## Critical thickness of an epitaxial disilicide: where does the formula come from?

**Question.** I want to grow a thin CoSi$_2$ layer epitaxially on Si(001) and keep it coherent. My notes say that threading dislocations start to lay down misfit segments at

$$h_c=\frac{b\,(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,|f|\cos\lambda}\left[\ln\frac{h_c}{b}+1\right].$$

How is this derived, can it be obtained in two different ways, and what changes if the misfit at the growth temperature differs from the one at room temperature?

---

**Answer.** The formula says that the misfit stress does as much work per unit length of new misfit segment as the segment costs in energy. Route 1 finds this from the forces on one threading arm, route 2 from the energy of a film that contains a sparse array of segments.

### Conventions

Film and substrate are isotropic, with the same shear modulus $G$ and Poisson ratio $\nu$. The substrate is thick and the film has thickness $h$. The axis $y$ runs along the misfit segment, $x$ is the in-plane normal to it, and $z$ points out of the film. The Burgers vector has length $b$. Its angle to the segment is $\beta$ and its angle to $x$ is $\lambda$, taken acute, so

$$|b_x|=b\cos\lambda,\qquad b_s=b\cos\beta,\qquad b_e=b\sin\beta ,$$

where $b_s$ is the screw part and $b_e$ the edge part.

The misfit is the in-plane strain of the coherent film, $f=(a_s-a_f)/a_f$, with $a_s$ and $a_f$ the unstrained lattice parameters of substrate and film. The free surface requires $\sigma_{zz}=0$, hence $\varepsilon_{zz}=-2\nu f/(1-\nu)$, and Hooke's law gives

$$\sigma_{xx}=\sigma_{yy}=\sigma=\frac{2G(1+\nu)}{1-\nu}\,f .$$

The sign of the Burgers vector is the one for which the segment relieves the misfit.

Linear elasticity fixes the energy of a segment up to an additive constant, which contains the core. The convention used here is

$$E(h)=A\left[\ln\frac hb+1\right],\qquad A=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)} .\tag{1}$$

The "+1" is thus a choice of core energy. Both routes below derive $A$. Route 2 also derives the logarithmic dependence on $h$, which in route 1 rests on a premise about the cut-off radii.

### Route 1: forces on the threading arm

**Driving force.** A threading arm runs from the interface to the surface along $\mathbf l=(l_x,l_y,h)$. The Peach–Koehler force on it is

$$\mathbf F=(\boldsymbol\sigma\mathbf b)\times\mathbf l=\sigma\,(b_x,b_y,0)\times(l_x,l_y,h).$$

Its component along the misfit segment is $F_y=-\sigma b_xh$. The inclination $l_x,l_y$ has dropped out. With the relieving sign of $\mathbf b$, the arm is pulled so that the segment behind it lengthens, with the force

$$F_{\rm drive}=|\sigma|\,h\,b\cos\lambda=\frac{2G(1+\nu)}{1-\nu}\,|f|\,h\,b\cos\lambda .\tag{2}$$

**Retarding force.** If the arm advances by $dy$, the segment grows by $dy$ and the energy by $E\,dy$. The retarding force is therefore $E$.

To find $E$, make the dislocation by cutting the crystal along a half-plane that contains the line and the edge part of $\mathbf b$, and displacing the faces by $\mathbf b$. At distance $r$ from the line, the final shear stresses on the cut are $Gb_e/[2\pi(1-\nu)r]$ for the edge part and $Gb_s/(2\pi r)$ for the screw part. The stress grows in proportion to the displacement, which gives a factor 1/2:

$$E=\frac12\int_{r_0}^{R}\left[\frac{Gb_e^2}{2\pi(1-\nu)r}+\frac{Gb_s^2}{2\pi r}\right]dr
=\frac{G\,[b_e^2+(1-\nu)b_s^2]}{4\pi(1-\nu)}\ln\frac{R}{r_0}.$$

Because $b_e^2+(1-\nu)b_s^2=b^2(1-\nu\cos^2\beta)$, the prefactor is $A$. This route takes as a premise that the outer radius $R$ is proportional to $h$ and the core radius $r_0$ to $b$. Convention (1) corresponds to $R/r_0=\mathrm e\,h/b$, with $\mathrm e$ the base of natural logarithms.

**Balance.** Setting $F_{\rm drive}=E$ gives

$$\frac{2G(1+\nu)}{1-\nu}|f|\,h_c\,b\cos\lambda=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\left[\ln\frac{h_c}{b}+1\right].$$

$G$ and $1-\nu$ cancel, the factors 2 and $4\pi$ combine to $8\pi$, and the stated formula follows.

### Route 2: energy of a film with a sparse array

Put parallel straight segments at the interface, $\rho$ of them per unit length along $x$. The elastic strain is the sum of the coherent strain and the strain $\varepsilon^d$ of the dislocations. The elastic energy is quadratic, so it consists of the coherent energy, the energy of the dislocations, and a cross term.

**Cross term.** Per unit volume this term is $\sigma(\varepsilon^d_{xx}+\varepsilon^d_{yy})$ in the film and zero in the substrate, where the coherent stress vanishes. Since nothing varies along $y$, $\varepsilon^d_{yy}=0$, and the average of $\varepsilon^d_{xx}$ over $x$ is all that is needed.

Take a Burgers circuit one period wide, with one horizontal side in the film and the other in the substrate. Its vertical sides cancel by periodicity. The average strains above and below the interface therefore differ in magnitude by $\rho b\cos\lambda$. In a thick substrate the lower average is zero, so the film carries the whole difference.

The field of a single edge line in an unbounded body confirms the jump. For Burgers vector $b_x$,

$$\int_{-\infty}^{\infty}\varepsilon_{xx}\,dx=\mp\frac{b_x}{2}$$

above and below the line, a difference of magnitude $|b_x|$. With the relieving sign, the cross term per unit area is $-|\sigma|\,h\,\rho\,b\cos\lambda$.

**Energy of one segment.** Let $E_{\rm out}(h,r_0)$ be the energy per unit length stored outside a tube of radius $r_0$ around a line at depth $h$. If all lengths perpendicular to the line are scaled by $s$ at fixed $\mathbf b$, the strains scale as $1/s$ and the cross-sectional area as $s^2$. The energy is unchanged, so $E_{\rm out}$ depends on $h/r_0$ alone. Its logarithmic derivative follows from shrinking the tube:

$$\frac{dE_{\rm out}}{d\ln(h/r_0)}=\int_0^{2\pi}w\,r_0^2\,d\theta ,$$

where $w$ is the energy density at the tube. For $r_0/h\to0$ the field there is that of a line in an unbounded body. With $\theta$ measured from the edge part of $\mathbf b$ and $D=Gb_e/[2\pi(1-\nu)]$,

$$\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad \sigma_{r\theta}=\frac{D\cos\theta}{r},\qquad \sigma_{\theta y}=\frac{Gb_s}{2\pi r}.$$

In plane strain the edge part has

$$w_e=\frac{\sigma_{rr}^2+\sigma_{\theta\theta}^2+2\sigma_{r\theta}^2-\nu(\sigma_{rr}+\sigma_{\theta\theta})^2}{4G}=\frac{D^2(1-2\nu\sin^2\theta)}{2Gr^2},$$

and the screw part has $w_s=\sigma_{\theta y}^2/(2G)$. The angular integral is

$$\frac{\pi D^2(1-\nu)}{G}+\frac{Gb_s^2}{4\pi}=\frac{G\,[b_e^2+(1-\nu)b_s^2]}{4\pi(1-\nu)}=A .$$

Hence $E_{\rm out}=A\ln(h/r_0)+\text{const}$. Adding the core energy, which does not depend on $h$, and fixing the total constant by convention gives (1).

**Slope at zero density.** Each line can be made by a cut of length $h$ up to the surface. Seen from a distance $d\gg h$, it acts as a force dipole, and two such lines interact with an energy that falls at least as fast as $d^{-2}$. The interaction per line, summed over the neighbours, vanishes as $\rho\to0$. The energy per unit area is then

$$u(\rho)=u(0)+\rho\left[E(h)-|\sigma|\,h\,b\cos\lambda\right]+o(\rho).$$

The first segments raise the energy if the bracket is positive and lower it if the bracket is negative. A threading dislocation that advances by $dy$ adds the length $dy$ of segment, so the bracket's zero marks its threshold. Inserting $\sigma$ and $E$ again gives the stated formula.

### Which root to take

Define

$$H=\frac{b(1-\nu\cos^2\beta)}{8\pi(1+\nu)|f|\cos\lambda},\qquad x=\frac{h_c}{b},\qquad \frac{x}{1+\ln x}=\frac Hb .$$

The left side equals 1 at $x=1$, and its derivative $\ln x/(1+\ln x)^2$ is positive for $x>1$. For $H>b$ there is thus one root with $h_c>b$. The segment costs energy for $b<h<h_c$ and gains energy for $h>h_c$.

### What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Object | one threading arm | sparse array of long straight segments |
| Misfit stress enters through | Peach–Koehler force | cross term of the elastic energy |
| Logarithm | cut-off $R\propto h$ is a premise | follows from scaling for $r_0\ll h$ |
| Further premises | no lattice friction; long straight segment behind the arm | interactions vanish as $\rho\to0$ |

Both assume linear isotropic elasticity, equal moduli, a thick substrate, a uniform film, and the core convention (1).

### Misfit at the growth temperature

The following numbers belong to a model disilicide film on Si(001), with an assumed misfit of 1.2 % at 293 K and an assumed linear expansion coefficient of 10 ppm/K. For Si the compiled value is 2.6 ppm/K at 293 K (Kaye and Laby Online). Both coefficients are held constant over the temperature range. With $\Delta T$ counted from 293 K and $f_0$ the misfit there,

$$f(T)=(1+f_0)\,\frac{1+\alpha_s\Delta T}{1+\alpha_f\Delta T}-1 .$$

The film expands more than the substrate, so heating reduces this positive misfit.

The compiled elastic constants of Si, $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018), are assigned to both solids at both temperatures. The Voigt averages $\kappa=(C_{11}+2C_{12})/3$ of the bulk modulus and $G=(C_{11}-C_{12}+3C_{44})/5$ of the shear modulus give $\nu=(3\kappa-2G)/[2(3\kappa+G)]=$ 0.218.

The model's Burgers vector is $\tfrac12a[101]$ and its segment runs along $[110]$, so $\cos\beta=\cos\lambda=1/2$. An assumed lattice parameter $a=$ 0.54 nm, used at both temperatures, gives $b=a/\sqrt2=$ 0.382 nm.

| Temperature (K) | Misfit (%) | $H$ (nm) | $h_c$ (nm) |
|---|---|---|---|
| 293 | 1.2 | 1.97 | 7.93 |
| 850 | 0.785 | 3.01 | 13.8 |

A model film of 10 nm is below the critical thickness at the growth temperature and above it at 293 K. The misfit at which it is just critical follows without iteration:

$$f_*=\frac{b(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,h\cos\lambda}\left[\ln\frac hb+1\right].$$

Its value is 1.01 %. Solving $f(T)=f_*$ for the temperature gives

$$\Delta T_*=\frac{f_0-f_*}{(1+f_*)\alpha_f-(1+f_0)\alpha_s},$$

which puts the crossing at 552 K. On cooling below that temperature, the misfit stress in the model film can drive threading arms and lay down misfit segments. Coherence at the growth temperature therefore does not ensure stability at room temperature: the thickness has to be compared with $h_c$ at both.

The critical thickness $h_c$ is compared with the model film's thickness of 10 nm at temperatures from 293 K to 850 K, with the misfit at 293 K fixed at 1.2 %, the expansion coefficients at 10 ppm/K for the film and 2.6 ppm/K for Si, and the elastic constants and Burgers vector as above. The curve rises with temperature and meets the film's thickness at 552 K. Below this temperature the film is thicker than $h_c$, above it thinner.

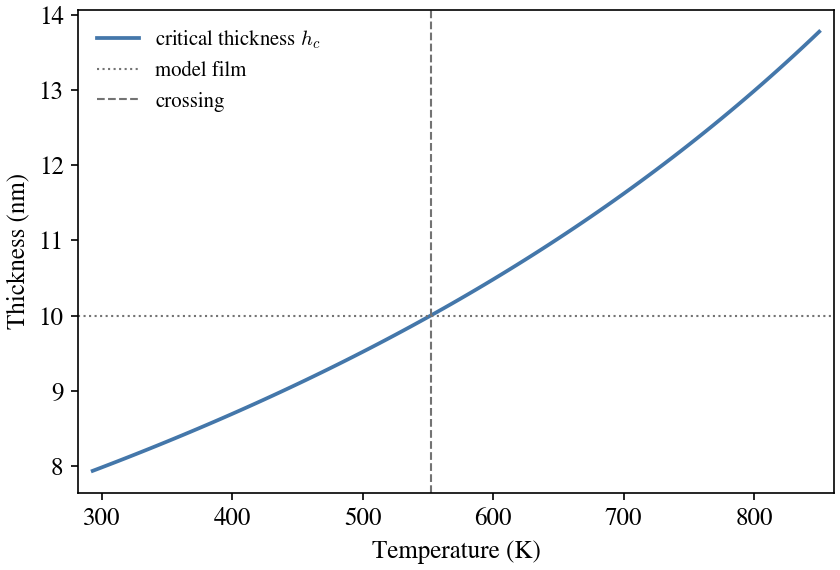

